# How much metal does a halide vapour hold when monomer and dimer coexist?

## Question

I am working out how much aluminium a bromine etch can carry away as vapour, and I want to allow for two products, $\mathrm{AlBr_3}$ and $\mathrm{Al_2Br_6}$. Suppose I know the temperature $T$ and the sum $P$ of their partial pressures. If I count every molecule as a monomer, I get $P/RT$ moles of aluminium per unit volume. If I count every molecule as a dimer, I get twice that.

How do I find the metal content between these extremes from the dimerisation constant, for a general halide $\mathrm{MX}_n$? And how does it enter the thermodynamic limit on the etch rate?

## Answer

The law of mass action splits $P$ into a monomer pressure $p_1$ and a dimer pressure $p_2$. Counting one metal atom per monomer and two per dimer then gives $(2P-p_1)/RT$ moles of metal per unit volume. Here is the derivation.

### Premises and conventions

1. The gas is an ideal mixture at a uniform temperature $T$, and $R$ is the molar gas constant.
2. All the metal in the gas is in two species, the monomer $\mathrm{MX}_n$ (index 1) and the dimer $\mathrm{M_2X}_{2n}$ (index 2). Gases without metal, such as the halogen or a carrier, may also be present.
3. The reaction $2\,\mathrm{MX}_n \rightleftharpoons \mathrm{M_2X}_{2n}$ is at equilibrium, and no halide condenses.
4. The total halide pressure is $P=p_1+p_2>0$. It excludes the partial pressures of the other gases.
5. The standard state of each gas is the pure ideal gas at $p^\circ=1$ bar. The standard reaction quantities $\Delta G^\circ$, $\Delta H^\circ$ and $\Delta S^\circ$ refer to one mole of dimer formed.

### Step 1: the equilibrium condition

By premise 1, the chemical potential of each species is

$$\mu_i=\mu_i^\circ(T)+RT\ln\frac{p_i}{p^\circ},\qquad p_i=\frac{N_iRT}{V},$$

where $N_i$ is its amount in moles in a volume $V$. Let the dimerisation advance by $d\xi$ at fixed $T$ and $V$, so that $dN_1=-2\,d\xi$ and $dN_2=d\xi$. The Helmholtz energy $A$ then has the derivatives

$$\frac{\partial A}{\partial \xi}=\mu_2-2\mu_1,\qquad \frac{\partial^2 A}{\partial \xi^2}=RT\left(\frac{4}{N_1}+\frac{1}{N_2}\right)>0 .$$

The first derivative tends to $-\infty$ as the dimer runs out and to $+\infty$ as the monomer runs out. The second shows that it rises steadily in between. Hence $A$ has a single minimum, at $\mu_2=2\mu_1$.

Insert the chemical potentials and write $\Delta G^\circ=\mu_2^\circ-2\mu_1^\circ$:

$$\Delta G^\circ+RT\ln\frac{p_2\,p^\circ}{p_1^2}=0 .$$

Exponentiating gives the law of mass action,

$$p_2=Kp_1^2,\qquad K=\frac{1}{p^\circ}\exp\left(-\frac{\Delta G^\circ}{RT}\right). \tag{1}$$

Thus $K$ is an association constant with the dimension of an inverse pressure: it is the dimensionless equilibrium constant divided by $p^\circ$. Since the $\mu_i^\circ$ are functions of temperature, $K$ is constant at fixed $T$, whatever the values of $P$ and the pressures of the other gases.

### Step 2: the monomer pressure

Substituting (1) into $P=p_1+p_2$ gives

$$Kp_1^2+p_1-P=0 .$$

The product of the two roots is $-P/K$, which is negative, so one root is positive and one is negative. A partial pressure cannot be negative, which selects

$$\boxed{\,p_1=\frac{\sqrt{1+4KP}-1}{2K}\,} \tag{2}$$

Define the dimensionless quantities

$$x=KP,\qquad s=\sqrt{1+4x}>1 .$$

Multiply the numerator and denominator of (2) by $s+1$ and use $s^2-1=4KP$. Together with $p_2=P-p_1$, this gives

$$p_1=\frac{2P}{s+1},\qquad p_2=P\,\frac{s-1}{s+1}. \tag{3}$$

Because $s>1$, both pressures lie between $0$ and $P$.

### Step 3: counting the metal

By premise 2, the volume $V$ holds $N_1+2N_2$ moles of metal atoms. Their molar concentration is therefore

$$c_{\mathrm M}=\frac{N_1+2N_2}{V}=\frac{p_1+2p_2}{RT}.$$

Define the **metal-equivalent pressure** as $p_{\mathrm M}=RTc_{\mathrm M}=p_1+2p_2$. It is the pressure the halide would exert if every dimer were split into two monomers at the same $T$ and $V$. Eliminating $p_2=P-p_1$ yields

$$\boxed{\,p_{\mathrm M}=2P-p_1=2P-\frac{\sqrt{1+4KP}-1}{2K}\,} \tag{4}$$

With (3), the mean number of metal atoms per halide molecule is

$$\nu=\frac{p_{\mathrm M}}{P}=2-\frac{2}{s+1}=\frac{2s}{s+1}. \tag{5}$$

Since $s>1$, we have $1<\nu<2$. Your two counts are thus a strict lower and a strict upper bound on the metal content.

Comparing (3) with (5) also shows that $p_{\mathrm M}=s\,p_1$. The fraction of the metal atoms bound in dimers is then

$$f=\frac{2p_2}{p_{\mathrm M}}=1-\frac{p_1}{p_{\mathrm M}}=1-\frac1s . \tag{6}$$

This differs from the fraction of halide molecules that are dimers, $p_2/P=(s-1)/(s+1)$. Half of the metal is in dimers at $s=2$, that is at $KP=3/4$. Half of the molecules are dimers at $s=3$, that is at $KP=2$.

### Step 4: dependence on pressure and temperature

By (2) and (4), $\nu=2-(s-1)/(2x)$. For small $x$, the binomial series $s=1+2x-2x^2+4x^3+\dots$ gives

$$\nu=1+x-2x^2+O(x^3).$$

For large $x$, the expansion $s=2\sqrt{x}+O(x^{-1/2})$ gives

$$\nu=2-\frac{1}{\sqrt{x}}+\frac{1}{2x}+O(x^{-3/2}).$$

The monomer count is therefore the limit $KP\to0$, and the dimer count is the limit $KP\to\infty$.

Over what range of $KP$ does the metal content pass from one count to the other? The plot of $\nu$ from (5), a single curve for every halide and temperature, shows that the change takes several decades: $\nu$ leaves the monomer count linearly in $KP$, reaches $3/2$ at $KP=2$, and closes the gap to the dimer count only as $1/\sqrt{KP}$. The vertical line marks the aluminium bromide model worked out below for 500 K and 10 Pa, where $KP$ is 5.02 and $\nu$ is 1.64, well away from both counts.

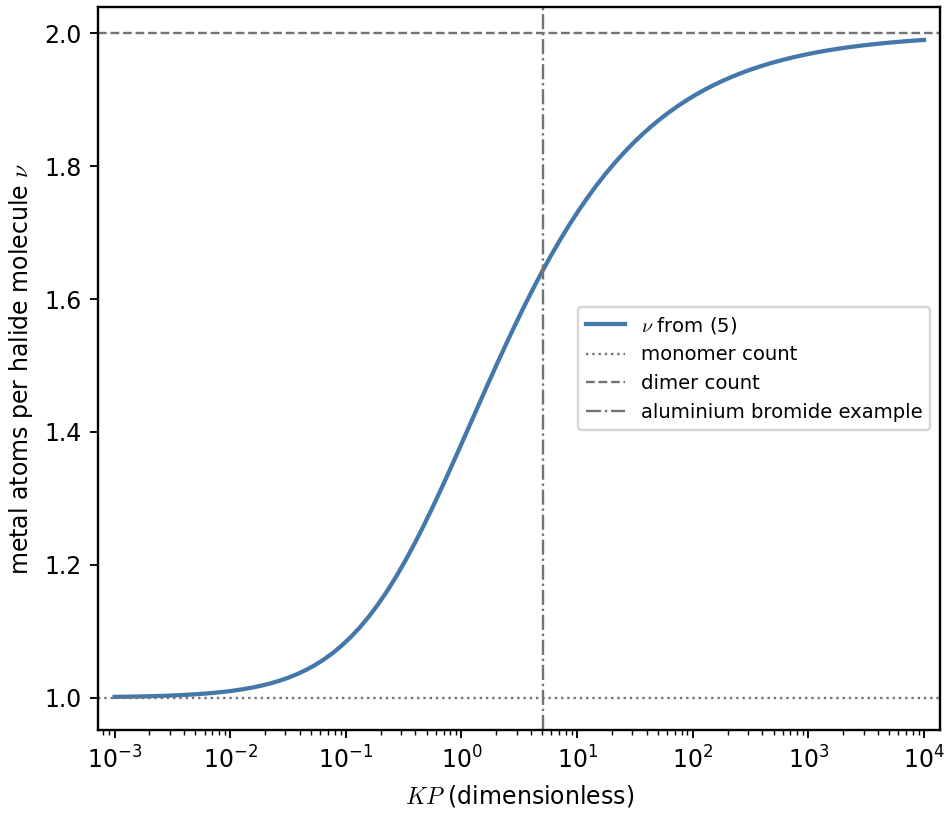

To follow the change between these limits, differentiate (5) and the definition of $s$:

$$\frac{d\ln\nu}{ds}=\frac{1}{s(s+1)},\qquad \frac{ds}{d\ln x}=\frac{2x}{s}=\frac{s^2-1}{2s}.$$

Their product is

$$\frac{d\ln\nu}{d\ln x}=\frac{s-1}{2s^2}=\frac18-\frac{(s-2)^2}{8s^2}. \tag{7}$$

The first form is positive, and the second shows that the maximum is $1/8$, reached at $s=2$. At fixed temperature, $p_{\mathrm M}=\nu P$ therefore rises with $P$, with a logarithmic slope greater than $1$ and at most $9/8$.

At fixed $P$, the temperature enters $p_{\mathrm M}$ through $K$. The Gibbs–Helmholtz relation applied to (1) gives $d\ln K/dT=\Delta H^\circ/RT^2$, so by (7)

$$\left(\frac{\partial\ln p_{\mathrm M}}{\partial T}\right)_P=\frac{s-1}{2s^2}\,\frac{\Delta H^\circ}{RT^2}. \tag{8}$$

If dimerisation is exothermic, heating at fixed $P$ lowers $p_{\mathrm M}$.

### Step 5: the limit on etching

Add the premise that the etch chamber is well mixed and in a steady state. No metal enters with the feed. Gas of the chamber's composition leaves at a volume rate $Q$, measured at the chamber's temperature and pressure. Conservation of metal then equates the net molar etch rate $\dot N_{\mathrm M}$ to the outflow:

$$\dot N_{\mathrm M}=Qc_{\mathrm M}=\frac{Q\,(2P-p_1)}{RT}. \tag{9}$$

Both species contain $n$ halogen atoms per metal atom. The etch therefore consumes $\mathrm{X_2}$ at the rate $(n/2)\dot N_{\mathrm M}$, whatever the degree of dimerisation.

For the thermodynamic limit, take the solid to be pure metal at unit activity, attacked by $\mathrm{X_2}$ at partial pressure $p_{\mathrm X}$, with no outside work driving the reaction. Let $\Delta G_e^\circ$ be the standard Gibbs energy of

$$\mathrm{M(s)}+\tfrac n2\,\mathrm{X_2}\rightarrow \mathrm{MX}_n .$$

With the chemical potentials of Step 1, its Gibbs energy of reaction is

$$\Delta G_e=RT\ln\frac{p_1}{p_1^*},\qquad p_1^*=p^\circ\left(\frac{p_{\mathrm X}}{p^\circ}\right)^{n/2}\exp\left(-\frac{\Delta G_e^\circ}{RT}\right).$$

Direct formation of the dimer, $2\,\mathrm{M(s)}+n\,\mathrm{X_2}\rightarrow\mathrm{M_2X}_{2n}$, has the Gibbs energy $2\Delta G_e$, because $\mu_2=2\mu_1$. By the second law, net etching by either route requires $\Delta G_e<0$, or $p_1<p_1^*$. Since $p_{\mathrm M}=p_1+2Kp_1^2$ increases with $p_1$, equation (9) gives

$$\dot N_{\mathrm M}<\frac{Q\,p_1^*}{RT}\left(1+2Kp_1^*\right). \tag{10}$$

The effect of the dimer thus depends on what is held fixed. At given $P$, it multiplies the monomer count by $\nu$, which is less than $2$. At given $p_1^*$, it multiplies the ceiling on the etch rate by $1+2Kp_1^*$, which grows without bound as $Kp_1^*$ increases.

### Numerical illustration: aluminium in bromine

Take $\mathrm{M=Al}$, $\mathrm{X=Br}$ and $n=3$. The given conditions are a temperature of 500 K, a total bromide pressure of 10 Pa and an outflow of 0.01 m³/s. The mass of an aluminium atom is taken as 26.98 amu.

For $2\,\mathrm{AlBr_3}\rightleftharpoons\mathrm{Al_2Br_6}$ I use a model with an assumed $\Delta H^\circ$ of −120 kJ/mol and an assumed $\Delta S^\circ$ of −150 J/(mol K) at this temperature. I also assume that the bromine pressure is high enough for $p_1<p_1^*$ to hold. The results below are those of this model.

The standard Gibbs energy of dimerisation, $\Delta G^\circ=\Delta H^\circ-T\Delta S^\circ$, is −45 kJ/mol. Equation (1) then gives a constant $K$ of 0.502 Pa⁻¹, so that $KP$ is 5.02 and $s$ is 4.59.

| Quantity | Equation | Value |
|---|---|---|
| $\mathrm{AlBr_3}$ pressure $p_1$ | (2) | 3.58 Pa |
| $\mathrm{Al_2Br_6}$ pressure $p_2$ | (3) | 6.42 Pa |
| Metal-equivalent pressure $p_{\mathrm M}$ | (4) | 16.4 Pa |
| Aluminium atoms per bromide molecule $\nu$ | (5) | 1.64 |
| Share of the aluminium in dimers $f$ | (6) | 78.2 % |

By (8), $p_{\mathrm M}$ falls on heating at fixed $P$ at a rate of 0.49 % per kelvin.

The vapour holds 0.00395 mol of aluminium per cubic metre. By (9), the outflow removes 3.95 × 10⁻⁵ mol/s of aluminium, or 1.07 × 10⁻⁶ kg/s, and the etch consumes 5.93 × 10⁻⁵ mol/s of $\mathrm{Br_2}$. Counting every molecule as $\mathrm{AlBr_3}$ would make this etch rate too low by 39.1 %, and counting every molecule as $\mathrm{Al_2Br_6}$ would make it too high by 21.8 %.